# Occupation of the upper state at maximum susceptibility

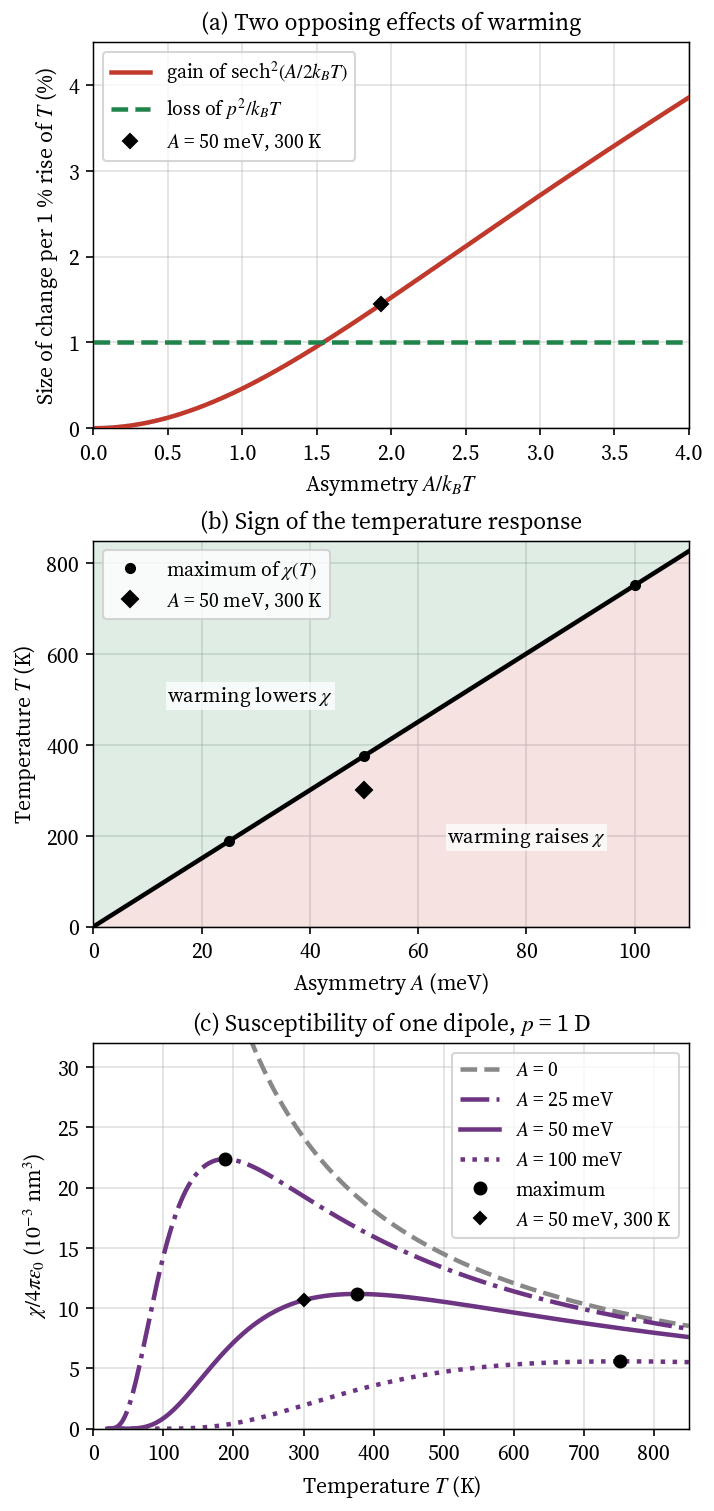

A model dipole has two classical states with moments $+p$ and $-p$, separated in energy by $A$. In thermal equilibrium it spends a fraction $n$ of its time in the upper state. Its static susceptibility follows from the thermal fluctuations of its moment:

$$\chi=\frac{4p^2\,n(1-n)}{k_BT}$$

In panel (c), find the black dot on the solid purple curve, then the grey dashed curve directly above it. Using only these two heights, estimate $n$ at the dot.

- **A.** 18 %
- **B.** 29 %
- **C.** 50 %
- **D.** 82 %

## Answer: A

Both heights belong to the same temperature and the same $p$. On the grey curve the two states have equal energy, so $n=\tfrac12$ and $4n(1-n)=1$. The ratio of the heights, purple to grey, is therefore $4n(1-n)$ for the purple dipole. It comes to about 0.58, so

$$n=\frac{1-\sqrt{1-0.58}}{2}\approx0.18.$$

**Why not B?** This is half the ratio, as if the response were proportional to $n$ alone. With $n=0.29$, the dot would lie at 82 % of the grey height.

**Why not C?** Equal occupation gives the largest fluctuations, but it would put the dot on the grey curve. The maximum of $\chi$ comes earlier: further warming still increases $n(1-n)$, but the factor $1/k_BT$ now falls faster. Panel (a) shows this balance at the crossing of its two lines.

**Why not D?** This is the other root of the same equation, and it gives the occupation of the lower state. In equilibrium the upper state is the less occupied one.

Now repeat the estimate at the dot on the dotted curve. The temperature is twice as high, yet $n$ is the same, because the crossing in panel (a) fixes $A/k_BT$, and that ratio alone sets the occupation.